## Trouton's rule and its refinements from one molecule in a cell

Let $\Delta S$ be the molar entropy of vaporisation, taken at a temperature and pressure at which liquid and vapour coexist. Three rules compare $\Delta S$ among liquids.

- **Trouton:** $\Delta S$ is the same for all liquids of a class at their normal boiling points $T_b$, where the vapour pressure is the standard pressure $p_0$.
- **Hildebrand:** $\Delta S$ is the same when each liquid is taken at the temperature at which its saturated vapour has a common concentration $c$.
- **Kistiakowsky–Everett:** at the normal boiling point, $\Delta S = R\,[C+\ln(T_b/\mathrm{K})]$ with a common constant $C$.

A model with a single molecule yields the second and third rules in closed form for liquids of equal free volume, and shows what the first one requires.

### The model

The molecule has mass $m$ and moves classically, with thermal wavelength $\Lambda = h/\sqrt{2\pi m k T}$. Its rotations and vibrations contribute the same factor $\zeta$ to the partition function in both phases. It has two states.

**Liquid.** The molecule moves freely in a cell of free volume $w$ at potential energy $-\varepsilon$. Both $w$ and $\varepsilon$ are constants, and the liquid's own pressure–volume term is set to zero. Then

$$z_l = \zeta\,\frac{w}{\Lambda^3}\,e^{\varepsilon/kT}.$$

**Vapour.** The molecule carries a massless piston loaded to pressure $p$. When the volume beneath the piston is $v$, the load adds the energy $pv$, so that

$$z_g = \frac{\zeta}{\Lambda^3}\int_0^\infty e^{-pv/kT}\,dv = \zeta\,\frac{kT}{p\,\Lambda^3}.$$

One molecule is enough. With $N$ identical molecules under the piston, any one of them can be the one that carries it, and the other $N-1$ lie anywhere below. The weight is $N V^{N-1}/N! = V^{N-1}/(N-1)!$, and

$$\int_0^\infty \frac{V^{N-1}}{(N-1)!}\,e^{-pV/kT}\,dV=\left(\frac{kT}{p}\right)^{N}.$$

The vapour's partition function is therefore $z_g^N$. For $N$ singly occupied cells, the $N!$ ways to assign the molecules cancel the factor $1/N!$, and the liquid's partition function is $z_l^N$. The Gibbs energy per molecule is $-kT\ln z$ at every $N$.

### Entropy of vaporisation

The entropy per molecule is $s=-(\partial g/\partial T)_p$ with $g=-kT\ln z$. Since $\Lambda^{-3}\propto T^{3/2}$,

$$s_g = k\left[\ln\frac{kT}{p\Lambda^3}+\frac52\right]+s_{\rm int},\qquad
s_l = k\left[\ln\frac{w}{\Lambda^3}+\frac32\right]+s_{\rm int},$$

where $s_{\rm int}$ is the entropy that belongs to $\zeta$. The mass and the internal term cancel in the difference. Per mole, with $V_g=RT/p$,

$$\boxed{\;\Delta S = R\ln\frac{V_g}{V_{\rm free}},\qquad V_{\rm free}=\frac{N_A w}{e}\;}$$

The divisor $e$ follows from single occupancy. If the $N$ molecules shared the whole free volume $Nw$, the factor $w^N$ would become $(Nw)^N/N!$. By Stirling's formula this is $ew$ per molecule for large $N$, and the result would be $\Delta S=R\ln[V_g/(N_Aw)]$. Thus $V_{\rm free}$ is the molar free volume that, if shared, would give the liquid the entropy it has in the cells.

### Boiling point in closed form

Coexistence requires $z_l=z_g$, or

$$\frac{\varepsilon}{kT}=\ln\frac{kT}{p\,w}.$$

With $x=\varepsilon/kT$ this becomes $x e^x = \varepsilon/(pw)$. The left side rises steadily from zero for $x>0$, so there is one solution, given by the principal Lambert function $W_0$:

$$T_b=\frac{\varepsilon}{k\,W_0(a)},\qquad \Delta S = R\,[1+W_0(a)],\qquad a=\frac{\varepsilon}{p_0 w}.$$

The enthalpy of vaporisation is $\Delta H = T_b\Delta S = N_A\varepsilon+RT_b$. The coexistence condition also gives the vapour pressure $p=(kT/w)\,e^{-\varepsilon/kT}$, whose slope

$$\frac{d\ln p}{dT}=\frac{\varepsilon+kT}{kT^2}=\frac{\Delta H}{RT^2}$$

is the Clausius–Clapeyron equation for an ideal vapour and a liquid of zero volume.

### Equal pressure: the Kistiakowsky–Everett form

At $p=p_0$ the boxed result reads

$$\Delta S=R\left[C+\ln\frac{T_b}{\mathrm K}\right],\qquad C=\ln\frac{R\cdot 1\,\mathrm K}{p_0V_{\rm free}}.$$

The constant $C$ is common to a set of liquids if they have the same $V_{\rm free}$. Take $p_0=$ 100 kPa and an assumed $C=$ 4.5. This fixes $V_{\rm free}=$ 0.924 cm³/mol and a cell volume $N_Aw=$ 2.51 cm³/mol.

Consider three model liquids A, B and C whose molecules have the masses of N₂, O₂ and CH₄, namely 28.0, 32.0 and 16.0 amu. Their molar well depths $N_A\varepsilon$ are assumed to be 5, 6 and 7 kJ/mol. The results below belong to these models and are not properties of the three substances. The entropies $S_g$ and $S_l$ are the translational parts at $T_b$ and $p_0$, in J/(mol K).

| Model | $T_b$ (K) | $S_g$ | $S_l$ | $\Delta S$ |
|---|---|---|---|---|
| A | 76.7 | 122.2 | 48.7 | 73.5 |
| B | 90.2 | 127.2 | 52.4 | 74.8 |
| C | 103.4 | 121.4 | 45.4 | 76.0 |

The entropies of the separate phases depend on the mass. Their difference depends on $T_b$ alone, because $V_{\rm free}$ and $p_0$ are common to the three.

For two liquids with the same $V_{\rm free}$,

$$\Delta S_2-\Delta S_1=R\ln\frac{T_{b,2}}{T_{b,1}}.$$

This is the departure from Trouton's rule. With the same $C$, a model liquid boiling at 300 K has $\Delta S=$ 84.8 J/(mol K), and one boiling at 400 K has 87.2 J/(mol K). The value at 300 K, carried over to model A as a Trouton constant, is too large by 11.3 J/(mol K), or 15 percent of A's own value.

### Equal concentration: Hildebrand's form

Now let each liquid be taken at the temperature $T_H$ at which its saturated vapour has the concentration $c=p/RT_H=1/V_g$. The boxed result and the coexistence condition become

$$\Delta S=R\ln\frac{1}{c\,V_{\rm free}},\qquad
T_H=\frac{N_A\varepsilon}{R\,\ln[1/(c\,N_Aw)]}.$$

The first expression contains neither $\varepsilon$ nor $T_H$. Liquids with equal $V_{\rm free}$ therefore have equal $\Delta S$, and $T_H$ is proportional to the well depth. For $c=$ 100 mol/m³ the models give:

| Model | $T_H$ (K) | Vapour pressure (kPa) | $\Delta S$ (J/(mol K)) |
|---|---|---|---|
| A | 72.5 | 60.3 | 77.2 |
| B | 87.1 | 72.4 | 77.2 |
| C | 101.6 | 84.4 | 77.2 |

The last column was computed from $\Delta H/T_H=N_A\varepsilon/T_H+R$, and it agrees with $R\ln[1/(cV_{\rm free})]=$ 77.2 J/(mol K).

How does $\Delta S$ change with the well depth when liquids of equal free volume are compared at equal pressure, and when they are compared at equal vapour concentration? The plot shows both cases for $V_{\rm free}=$ 0.924 cm³/mol, with $p_0=$ 100 kPa and $c=$ 100 mol/m³. At equal pressure $\Delta S$ rises with the well depth, ever more slowly, while at equal concentration it stays constant; the curves cross at 8.29 kJ/mol, where the vapour at the normal boiling point has just the concentration $c$.

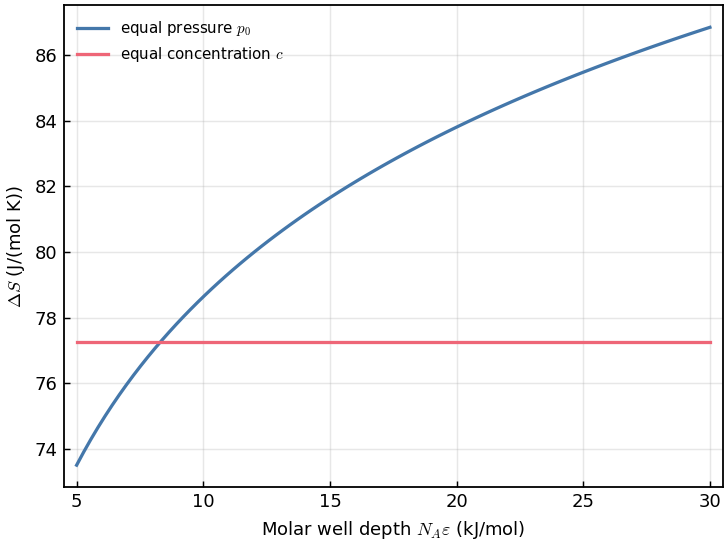

Equal concentration does not suffice by itself. Let a fourth model liquid D have the well depth of B and half its free volume. At the same $c$ it has $T_H=$ 80.3 K, and its entropy of vaporisation exceeds that of B by $R\ln2=$ 5.76 J/(mol K).

### Comparison with the general statement

For any liquid in equilibrium with an ideal vapour, an effective free volume can be defined from $\Delta S$ by

$$V_{\rm free}\equiv V_g\,e^{-\Delta S/R}.$$

By this definition, two liquids compared at equal $V_g$ have equal $\Delta S$ if and only if their effective free volumes are equal. Hildebrand's rule is thus a statement about the liquids. In the cell model $V_{\rm free}$ equals $N_Aw/e$, independent of temperature, and the rule holds for liquids that share the same $w$.

To see what this independence does, replace the flat cell by a potential well whose configurational integral is

$$w(T)=w_1\left(\frac{T}{T_1}\right)^n,$$

where $-\varepsilon$ is now the energy at the bottom of the well and $w_1$ is the value at a reference temperature $T_1$. The liquid's entropy gains the term $kT\,d\ln w/dT=nk$, so that

$$\Delta S = R\left[\ln\frac{kT}{p\,w(T)}+1-n\right].$$

At fixed pressure the temperature enters as $(1-n)R\ln T$. At fixed concentration it enters as $-nR\ln T$. For liquids that share $w_1$, $T_1$ and $n$, two cases stand out:

- For $n=0$, $\Delta S$ is common at equal vapour concentration and grows as $R\ln T_b$ at equal pressure. These are the Hildebrand and Kistiakowsky–Everett rules.
- For $n=1$, $\Delta S$ is common at equal pressure, which is Trouton's rule, and differs at equal concentration when the temperatures differ.

A molecule that is free along one direction of its cell and harmonically bound along the other two realises $n=1$, since each harmonic direction with force constant $\kappa$ contributes a factor $\sqrt{2\pi kT/\kappa}$ to $w$.

### Problems

**1.** Find the well depth that makes a flat-cell liquid with the above $V_{\rm free}$ boil at 300 K under $p_0$.

*Solution.* From $\Delta S=R+N_A\varepsilon/T_b$ and the Kistiakowsky–Everett form, $N_A\varepsilon=RT_b\,[C-1+\ln(T_b/\mathrm K)]=$ 23.0 kJ/mol.

**2.** A molecule is bound harmonically in all three directions, with the same force constant $\kappa$ for every liquid of a set. How does $\Delta S$ at fixed pressure vary with the boiling point?

*Solution.* The configurational integral is $w=(2\pi kT/\kappa)^{3/2}$, so $n=3/2$. The temperature enters as $-\tfrac12R\ln T_b$, and $\Delta S$ falls as the boiling point rises.